\section*{Wurtzite tensors at work: a strained AlN film on silicon}

\subsection*{Conventions and result}

Axis $x_3$ is fixed and points out of the silicon. The film is single-crystalline, has one polarity and has its $c$ axis along $x_3$. It is metal-polar if the bond vector from Al to N parallel to $c$ points along $+x_3$, and N-polar if it points along $-x_3$. In Voigt notation with engineering shears, the linear laws are
\begin{equation}
\sigma_i=C_{ij}\varepsilon_j-e_{ki}E_k,\qquad D_k=e_{kj}\varepsilon_j+\kappa_{kl}E_l ,
\end{equation}
where $D_k$ counts from the unstrained, field-free film.

The point group of wurtzite is generated by a sixfold axis along $c$ and a mirror containing it. This symmetry leaves five elastic and three piezoelectric constants:
\begin{equation}
\begin{gathered}
C_{11}=C_{22},\quad C_{12},\quad C_{13}=C_{23},\quad C_{33},\quad C_{44}=C_{55},\\
C_{66}=\tfrac12(C_{11}-C_{12}),\qquad e_{31}=e_{32},\quad e_{33},\quad e_{15}=e_{24}.
\end{gathered}
\end{equation}
Apart from $C_{ji}=C_{ij}$, all other entries vanish.

\textbf{Why.} Use components along $\xi=x_1+ix_2$, $\eta=x_1-ix_2$ and $x_3$. A rotation by $\varphi$ about $c$ multiplies a component with $p$ indices $\xi$ and $q$ indices $\eta$ by a phase of magnitude $(p-q)\varphi$. The sixfold axis therefore demands that $p-q$ be a multiple of six. Tensors of rank three or four have $|p-q|\le4$, so $p=q$, and what survives is unchanged by \emph{any} rotation about $c$.

\begin{itemize}
\item Stiffness keeps $C_{3333}$, $C_{33\xi\eta}$, $C_{3\xi3\eta}$, $C_{\xi\xi\eta\eta}$ and $C_{\xi\eta\xi\eta}$. All are real by index symmetry, which makes five constants.
\item The piezoelectric tensor keeps $e_{333}$, $e_{3\xi\eta}$ and the conjugate pair $e_{\xi\eta3}$, $e_{\eta\xi3}$. The mirror $x_2\to-x_2$ makes the pair equal, which leaves three.
\item In-plane strain $(s,-s)$ has energy density $(C_{11}-C_{12})s^2$. In axes turned by $\pi/4$ it is a shear of magnitude $2s$, with energy density $2C_{66}s^2$. Equating the two gives $C_{66}$.
\end{itemize}

Reversing polarity is an inversion of the crystal, up to a rotation about $c$ or a mirror containing it. Each index contributes a factor $-1$, so $e$ changes sign and $C$ does not.

\subsection*{The question}

The silicon surface imposes a strain $s=0.001$ on the film along an in-plane direction $n$, and $ts$ across it, with no shear between the two. The top surface is free of stress, and the electrodes on both faces are shorted. At the start the film is metal-polar and $t=0$. How do the stress $\sigma_n$ along $n$ and the displacement $D_3$ respond when one condition is changed?

\subsection*{Predict first}

\begin{enumerate}
\item \textbf{Turn $n$ by $\pi/6$.} Both tensors are isotropic about $c$: no change.
\item \textbf{Make the film N-polar.} $D_3$ is linear in $e$ and flips. With $E_3=0$ the stress contains $C$ alone and stays.
\item \textbf{Set $t=1$.} The two strains contribute equally to $D_3$, which doubles. The stress gains $C_{12}s$ from the transverse stretch and loses $C_{13}^2s/C_{33}$ through the extra thinning. For AlN the gain is larger, so the stress rises.
\item \textbf{Set $t=-1$.} The contributions to $D_3$ cancel. The strain is a pure in-plane shear, so $\sigma_n=2C_{66}s$.
\item \textbf{Open the electrodes before straining.} A short lets charge flow until the energy at given $s$ is lowest. Blocking that flow costs energy quadratic in $s$, so the film stiffens. The cost is even in $e$ and hence the same for both polarities.
\end{enumerate}

\subsection*{Then calculate}

By isotropy, put $x_1$ along $n$. The in-plane field is zero and the top is free, so $\varepsilon_4=\varepsilon_5=0$; $C_{44}$ and $e_{15}$ drop out. The condition $\sigma_3=0$ gives
\begin{equation}
\varepsilon_3=\frac{e_{33}E_3-(1+t)C_{13}s}{C_{33}} .
\end{equation}
Insert this into the linear laws:
\begin{equation}
\begin{aligned}
D_3&=(1+t)\,\bar e\,s+\bar\kappa E_3,\\
\sigma_n&=\Bigl[C_{11}+tC_{12}-(1+t)\frac{C_{13}^2}{C_{33}}\Bigr]s-\bar e\,E_3,\\
\bar e&=e_{31}-e_{33}\frac{C_{13}}{C_{33}},\qquad
\bar\kappa=\kappa_{33}+\frac{e_{33}^2}{C_{33}} .
\end{aligned}
\end{equation}
Shorted electrodes mean $E_3=0$. Electrodes opened after shorting the unstrained film keep their charge, so $D_3=0$ and
\begin{equation}
E_3=-\frac{(1+t)\bar e\,s}{\bar\kappa},\qquad
\Delta\sigma_n=\frac{(1+t)\bar e^{\,2}s}{\bar\kappa}>0\quad\text{for } s>0,\ t>-1 .
\end{equation}

\textbf{Inputs.} Compiled values for AlN (Oses 2018) are $C_{11}=410.5$, $C_{12}=148.5$, $C_{13}=98.9$ and $C_{33}=388.5$ GPa, taken at constant field. The compiled dielectric constant along $c$ is $9.21$ (Feneberg 2013), taken at constant strain. For the metal-polar film we assume $e_{31}=-0.6$ and $e_{33}=1.5$ $\mathrm{C/m^2}$, so every number for $D_3$ and for the open electrodes belongs to this model. It has $\bar e=-0.982$ $\mathrm{C/m^2}$.

\begin{center}
\begin{tabular}{lrr}
Condition & $\sigma_n$ (MPa) & $D_3$ ($\mathrm{mC/m^2}$)\\
\hline
Start & $385$ & $-0.982$\\
1. $n$ turned by $\pi/6$ & $385$ & $-0.982$\\
2. N-polar & $385$ & $0.982$\\
3. $t=1$ & $509$ & $-1.96$\\
4. $t=-1$ & $262$ & $0$\\
5. Open electrodes & $396$ & $0$
\end{tabular}
\end{center}

Change 3 raises the stress by $123$ MPa; change 4 lowers it by $123$ MPa. The two shifts are equal and opposite because $\sigma_n$ is linear in $t$. Change 5 adds $11.0$ MPa and creates a field $E_3=11.2$ MV/m. In an N-polar film with open electrodes the field reverses, while the added stress keeps its sign and size.

The stress $\sigma_n$ is plotted against the strain ratio $t$ at fixed $s=0.001$, for electrodes kept shorted and for electrodes opened after shorting the unstrained film. Both lines rise with $t$. They meet at $t=-1$, where straining produces no field, and the stiffening from open electrodes grows to 22.1 MPa at $t=1$.

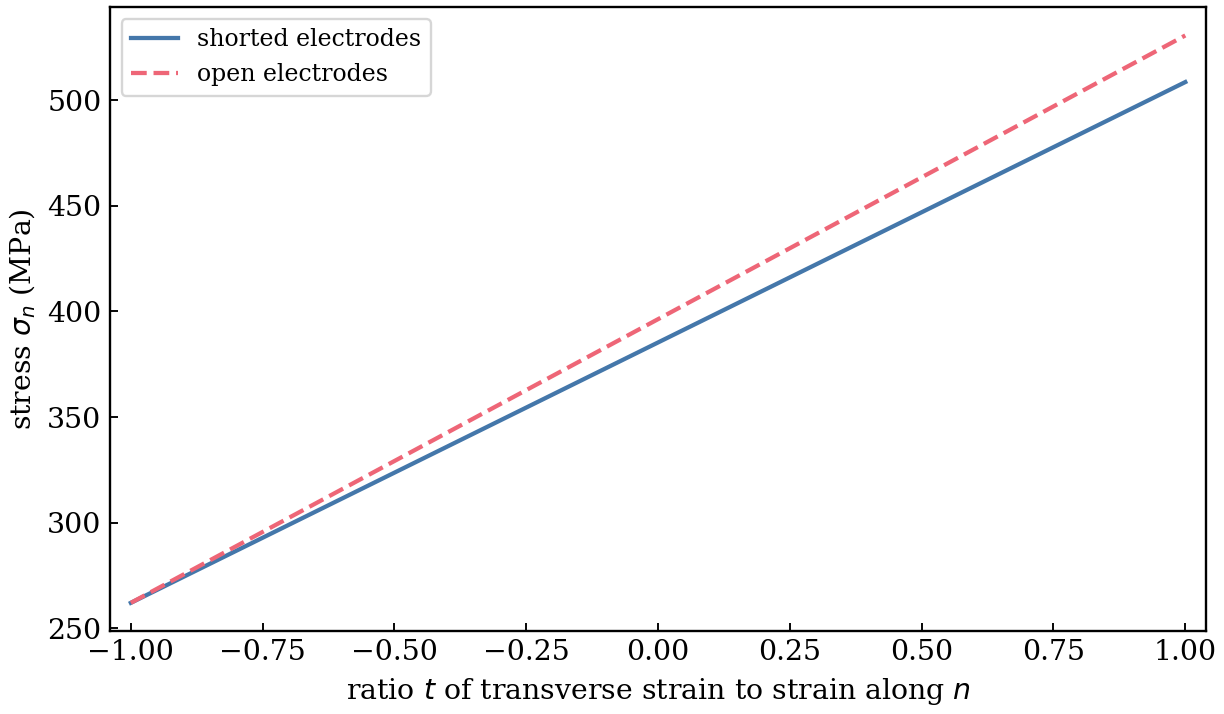

